Two clamped fins, one unknown length

Student: Two elastic sheets and a liquid film have infinitely many degrees of freedom. How can a small model give the pairing length exactly?

Lecturer: Let x run upward from the clamped roots. Each fin has height L and bending stiffness D per width, and d is the clear gap between the facing surfaces. The fins bend as mirror images with small slopes, so each moves inward by w(x). From x = s to the tips they are joined, with w = d/2. The film fills this joined part. Its thickness tends to zero, and so does the energy of its end menisci.

Student: That still leaves the shape below s.

Lecturer: Give each fin one shape there:

w = (d/2)(3ξ² − 2ξ³), with ξ = x/s.

It has w = w′ = 0 at the root, and w = d/2, w′ = 0 at s. The one unknown left is s. The bending energy per width of one fin is

(D/2) ∫₀ˢ (w″)² dx = 3Dd²/(2s³).

Student: And the liquid pays for it with γ(L − s)?

Lecturer: Count the surfaces. Wetting a dry face changes its energy per area by γ_SL − γ_SV, which is −γ cos θ by Young's law. Here γ is the liquid's surface tension and θ < 90° its contact angle. Two inner faces are wetted, so relative to straight fins with dry faces

U(s) = 3Dd²/s³ − 2γ cos θ (L − s).

The derivative is

dU/ds = −9Dd²/s⁴ + 2γ cos θ,

and it vanishes at

s₀ = [9Dd²/(2γ cos θ)]^(1/4).

Since U″ = 36Dd²/s⁵ > 0, this is a minimum.

Student: A minimum within your chosen shape. A cleverer shape could lower the energy and shift s₀.

Lecturer: Write any other allowed shape as w + η. Both shapes meet the same end conditions, so η = η′ = 0 at both ends. The cross term in the energy is, after two integrations by parts,

D ∫₀ˢ w″η″ dx = D[w″η′ − w‴η]₀ˢ + D ∫₀ˢ w⁗η dx = 0.

The bracket vanishes by the end conditions, and w⁗ = 0 because w is a cubic. What remains is the added energy (D/2)∫₀ˢ(η″)² dx, which is positive unless η = 0.

Student: Show me one such shape.

Lecturer: Take η = aξ²(1 − ξ)². It adds 2Da²/(5s³) per fin, so the best amplitude is a = 0. The cubic is therefore the minimiser at every s. The general statement, with all mirror-symmetric shapes admitted, has the same U(s) and the same s₀ as the one-shape model.

Student: Then put in silicon fins, 10 nm thick with a gap of 30 nm.

Lecturer: I use bulk elasticity, with the fin's height, width and thickness along the cube axes. The fin is wide, so strain along the width is zero, and the stress through the thickness is zero. The bending modulus is then C₁₁ − C₁₂²/C₁₁. The compiled values listed by Oses 2018, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa, give 141 GPa. With fin thickness t,

D = (C₁₁ − C₁₂²/C₁₁)t³/12 = 1.17 × 10⁻¹⁴ J.

For the water film I take a model liquid with assumed γ = 0.07 N/m and assumed cos θ = 0.8. The model's pairing length is s₀ = 171 nm. The largest slope of the fins, 3d/(4s₀), is 0.132.

Student: So fins 150 nm high are safe from sticking?

Lecturer: They cannot stay paired with a flat joined part. Their height is below s₀, so dU/ds < 0 for every s up to L, and the edge of the joined part runs to the tips. Contact at the tips alone, with a free slope, is a different state that this U(s) does not describe.

Student: Then fins 200 nm high, which exceed s₀, must prefer to pair.

Lecturer: They can stay paired, but that is a weaker claim. At the minimum the bending energy equals 2γ cos θ · s₀/3, so

U(s₀) = 2γ cos θ (4s₀/3 − L).

Pairing lowers the energy below that of straight, dry fins when L > 4s₀/3, which is 228 nm here.

Height L (nm) | Flat pairing | U(s₀) (J/m)
150 | no equilibrium | –
200 | local minimum, above the open state | 3.09 × 10⁻⁹
300 | minimum below the open state | −8.11 × 10⁻⁹

Student: So s₀ decides whether a flat pair can persist, and 4s₀/3 decides whether it beats the open state.

Lecturer: Yes. Both lengths scale as D^(1/4) and d^(1/2). At fixed modulus D grows as t³, so doubling the thickness multiplies them by 2^(3/4), and doubling the gap multiplies them by 2^(1/2).

The plot below shows both lengths against the gap for silicon fins 10 nm thick and the same model liquid. Fins below the lower curve cannot keep a flat joined part, those between the curves can stay paired at an energy above the open state, and those above the upper curve lower their energy by pairing. The three heights of the table, marked at a gap of 30 nm, fall one in each region.

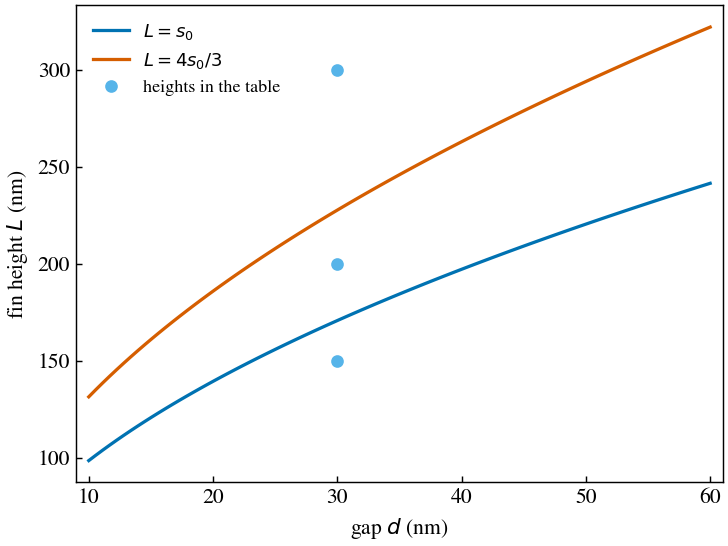

